# Is the plate really free? Strain and the quartic coefficient of a memory oxide

**Student:** You claim that a crystal free to change its volume can have a first-order transition while the same crystal at fixed volume has a continuous one. I want to know what "free" means, because the oxide in a memory capacitor is bonded to other layers.

**Lecturer:** Then let's take a model ferroelectric oxide plate between two short-circuited electrodes, so that the field inside is zero. Let $\phi$ be the polarisation divided by a fixed reference polarisation, and $e$ the relative volume change, positive for expansion. Both are uniform. Per unit volume of oxide,

$$f=\frac a2\phi^2+\frac u4\phi^4+\frac v6\phi^6+\lambda e\phi^2+\frac K2e^2,\qquad a=\alpha(T-T_0),$$

with $\alpha,u,v,K>0$. The coupling is to volume alone, and the elasticity is harmonic and isotropic.

First give the electrodes no stiffness. Setting $\partial f/\partial e=0$ gives $e=-\lambda\phi^2/K$. Putting this back adds $-(\lambda^2/K)\phi^4/2$ to the energy, so

$$u_{\text{free}}=u-\frac{2\lambda^2}{K}.$$

At $e=0$ the quartic coefficient is $u>0$ and the transition is continuous. The free plate has a negative quartic coefficient when $2\lambda^2>uK$.

**Student:** Why does a negative coefficient make it first order?

**Lecturer:** Call the quartic coefficient $\hat u$. The ordered state becomes as good as $\phi=0$ when $f$ has a zero that is also a minimum. For $\hat u<0$ the two conditions give

$$\phi_c^2=\frac{3|\hat u|}{4v},\qquad a_c=\frac{3\hat u^2}{16v}.$$

So $\phi$ jumps while $a$ is still positive. The jump in $\phi^2$ is proportional to $|\hat u|$.

## Where the assumption enters

**Student:** Fine. But you minimised over $e$ as if $K$ were the whole price of changing the volume. That's where I object.

**Lecturer:** That is the right place. The plate has two equal in-plane strains $s$ and a thickness strain $z$, with $e=2s+z$. Its elastic energy is

$$\frac K2e^2+\frac{2G}{3}(z-s)^2,$$

where $G$ is the shear modulus. A bare plate chooses $z=s=e/3$, which removes the second term. The result therefore assumes that nothing resists the in-plane strain $s$.

**Student:** So bond something to it.

**Lecturer:** Put a silicon layer of thickness $d$ on each face of an oxide of thickness $t$. The layers are (001)-oriented, doped to serve as ideal electrodes, and free to change their own thickness. Equal layers on both faces exclude bending. The plate is taken as wide enough for edge regions to be left out, and the silicon is unstrained at $\phi=0$.

The silicon shares the in-plane strain $s$. With thickness strain $z'$ its energy density is

$$C_{11}\left(s^2+\tfrac12z'^2\right)+C_{12}(s^2+2sz').$$

The minimum over $z'$ lies at $z'=-2C_{12}s/C_{11}$ and leaves

$$Ys^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

Per unit volume of oxide, the two layers add

$$\rho s^2,\qquad \rho=\frac{2d}{t}Y.$$

## The first correction

**Student:** Now everything has to be minimised again, I suppose.

**Lecturer:** Not for the first order in $\rho$. The bare energy is stationary at its minimum, so a shift of the strains proportional to $\rho$ changes it at order $\rho^2$. It is enough to evaluate the new term at the old strain, $s=e/3=-(\lambda/K)\phi^2/3$:

$$\rho s^2=\frac{\rho}{9}\,\frac{\lambda^2}{K^2}\,\phi^4.$$

This is a contribution $\delta u\,\phi^4/4$, hence

$$\boxed{\;\delta u=\frac{4\rho}{9}\,\frac{\lambda^2}{K^2}=\frac{2\lambda^2}{K}\,\frac{2\rho/9}{K}\;}$$

The correction is positive. Bonded layers push the transition towards the continuous side.

**Student:** A first-order term can look good and still be misleading. What does the full minimisation say?

**Lecturer:** Write $w=z-s$, so that $s=(e-w)/3$. The elastic energy becomes

$$\frac K2e^2+\frac{2G}{3}w^2+\frac{\rho}{9}(e-w)^2.$$

At fixed $e$ the minimum over $w$ is at $w=\rho e/(\rho+6G)$. Substitution gives $\tfrac12(K+k)e^2$, with

$$k=\frac{4G\rho}{3(\rho+6G)}=\frac{2\rho/9}{1+\rho/(6G)}.$$

The last step over $e$ is the one we did before, with $K+k$ in place of $K$:

$$\hat u=u-\frac{2\lambda^2}{K+k}.$$

To first order in $\rho$, $k=2\rho/9$, and the boxed correction returns.

**Student:** And if the silicon is very thick, I get the fixed-volume crystal?

**Lecturer:** No. As $\rho\to\infty$, $k\to4G/3$. The silicon then forbids in-plane strain, but the oxide can still change its thickness. The quartic coefficient tends to $u-2\lambda^2/(K+4G/3)$, which is below $u$.

## How large it is

**Student:** So is this a detail or does it matter?

**Lecturer:** We need $\lambda$ first. Put the bare plate under hydrostatic pressure $P$ and add $Pe$ to $f$. The minimum is at $e=-(P+\lambda\phi^2)/K$, and the energy gains a term $-\lambda P\phi^2/K$. That replaces $a$ by $a-2\lambda P/K$ and leaves the quartic and sixth-order coefficients alone. The transition temperature therefore shifts rigidly:

$$\frac{dT_c}{dP}=\frac{2\lambda}{\alpha K},\qquad \lambda=\frac{\alpha K}{2}\frac{dT_c}{dP}.$$

This holds for a first-order transition too, because $a_c$ does not depend on $P$.

For the model oxide I assume $K=$ 150 GPa, $G=$ 60 GPa, $\alpha=$ 0.04 MPa/K, $u=$ 0.28 MPa and a transition temperature that falls by 50 K per GPa. Then $\lambda=$ −150 MPa. The negative sign means that the oxide expands as it polarises.

The strain term $2\lambda^2/K$ is 0.300 MPa, so $u_{\text{free}}=$ −0.0200 MPa. The bare model plate has a first-order transition.

For silicon, the compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $Y=$ 180 GPa. Take an oxide of 100 nm with 5 nm of silicon on each face. Then $\rho=$ 18.0 GPa.

**Student:** And the relative change of the strain term is $(2\rho/9)/K$, which is 2.67 per cent. You see? A detail.

**Lecturer:** Compare it with what is left after the subtraction. The correction is $\delta u=$ 0.00801 MPa, which is 40.0 per cent of $|u_{\text{free}}|$. The two percentages differ by the factor

$$\frac{2\lambda^2/K}{|u_{\text{free}}|},$$

here 15. The free coefficient is a small difference of two larger terms, so a slight stiffening takes away a large part of it.

**Student:** That's the first-order number. You owe me the full one.

**Lecturer:** Here are both, for layers of the given thickness on each face:

| Silicon per face | $k$ (GPa) | $\hat u$ to first order in $\rho$ (MPa) | $\hat u$ in full (MPa) |
|---|---:|---:|---:|
| none | 0 | −0.0200 | −0.0200 |
| 5 nm | 3.81 | −0.0120 | −0.0126 |
| 20 nm | 13.3 | 0.0120 | 0.00451 |
| $d\to\infty$ | 80 | unbounded | 0.0843 |

For the thinner layers the first-order term exceeds the full change by 7.68 per cent. The sign of this excess follows from the formulas: $k$ is smaller than $2\rho/9$, and $1/(K+k)$ is larger than $1/K-k/K^2$. Both make the full $\hat u$ smaller than the first-order one.

**Student:** What happens to the jump?

**Lecturer:** The silicon is harmonic, so it leaves $v$ unchanged. The jump in $\phi^2$ falls to 0.628 of its bare value, and $a_c$ falls to the square of that, 0.394. With the thicker layers $\hat u$ is positive and the jump is gone.

**Student:** Then there must be a thickness where it disappears.

**Lecturer:** Set $\hat u=0$. The required extra stiffness is $k_*=2\lambda^2/u-K$, and inverting $k(\rho)$ gives

$$\rho_*=\frac{18Gk_*}{4G-3k_*},\qquad d_*=\frac{\rho_*t}{2Y}.$$

A finite thickness exists when $0<k_*<4G/3$. In the model $k_*=$ 10.7 GPa and $d_*=$ 15.4 nm per face. The first-order correction alone would put it at 12.5 nm.

The silicon thickness $d$ per face is varied in the plot of $\hat u$, with the oxide held at $t=$ 100 nm, $K=$ 150 GPa, $G=$ 60 GPa, $u=$ 0.28 MPa and $\lambda=$ −150 MPa. Both curves leave the bare value with the same slope, but the full one bends below the first-order line and so reaches zero only at the thicker layer $d_*$. To the left of $d_*$ the full coefficient is negative and the transition is first order; to the right it is continuous.

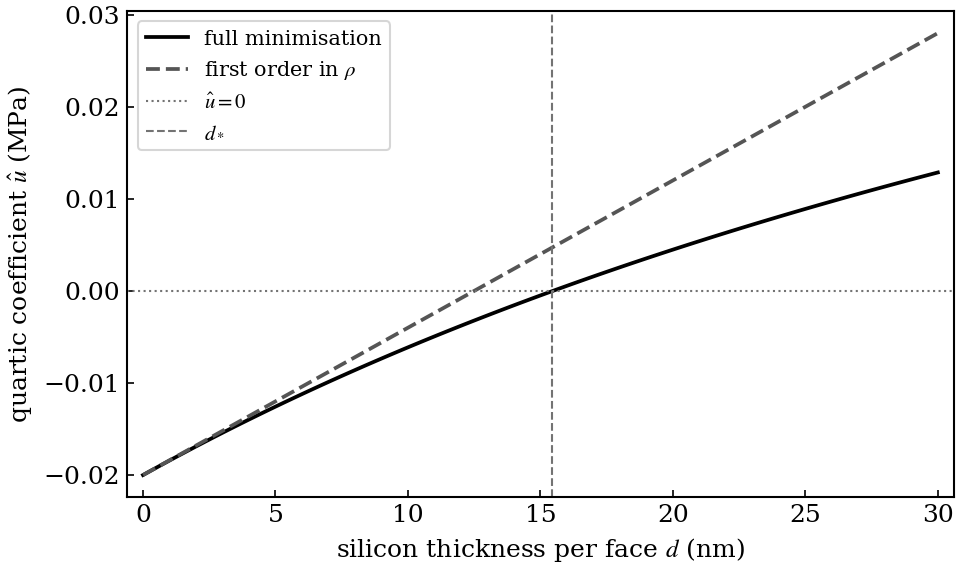

## Two last objections

**Student:** Can I check the threshold without trusting your elimination of $e$?

**Lecturer:** Eliminate $\phi$ instead. Hold $e$ and cool through the point where $a+2\lambda e=0$. Just below it, $\phi^2=-(a+2\lambda e)/u$ to leading order. The stress conjugate to $e$ is $(K+k)e+\lambda\phi^2$, so its slope drops at the onset:

$$K+k\;\longrightarrow\;K+k-\frac{2\lambda^2}{u}.$$

For the bare plate this is the step from $K$ to $K-2\lambda^2/u$. The reduced stiffness is related to the quartic coefficient by

$$\hat u=\frac{u}{K+k}\left(K+k-\frac{2\lambda^2}{u}\right),$$

so the two change sign together. For the bare model plate the reduced stiffness is −10.7 GPa; with the thicker silicon it is 2.63 GPa. A negative value means that the ordered state at that volume is unstable once the volume is released.

**Student:** One more. You let the silicon be unstrained at $\phi=0$. Suppose it starts with an in-plane strain $s_0$.

**Lecturer:** Then its energy is $\rho(s+s_0)^2=\rho s^2+2\rho s_0s+\rho s_0^2$. The new term is linear in $s$. In a harmonic minimisation, a constant force combined with the force proportional to $\phi^2$ yields a constant, a term in $\phi^2$ and the same $\phi^4$ term as before. The initial strain moves the transition temperature and leaves $\hat u$ as it was.

**Student:** So the layer's stiffness decides the order of the transition, and its initial strain shifts the temperature.

**Lecturer:** Yes, for uniform polarisation, harmonic elasticity and coupling to volume alone. Under those premises "free" means $\rho=0$, and to first order in $\rho$ the cost of departing from it is $(4\rho/9)(\lambda/K)^2$ in the quartic coefficient.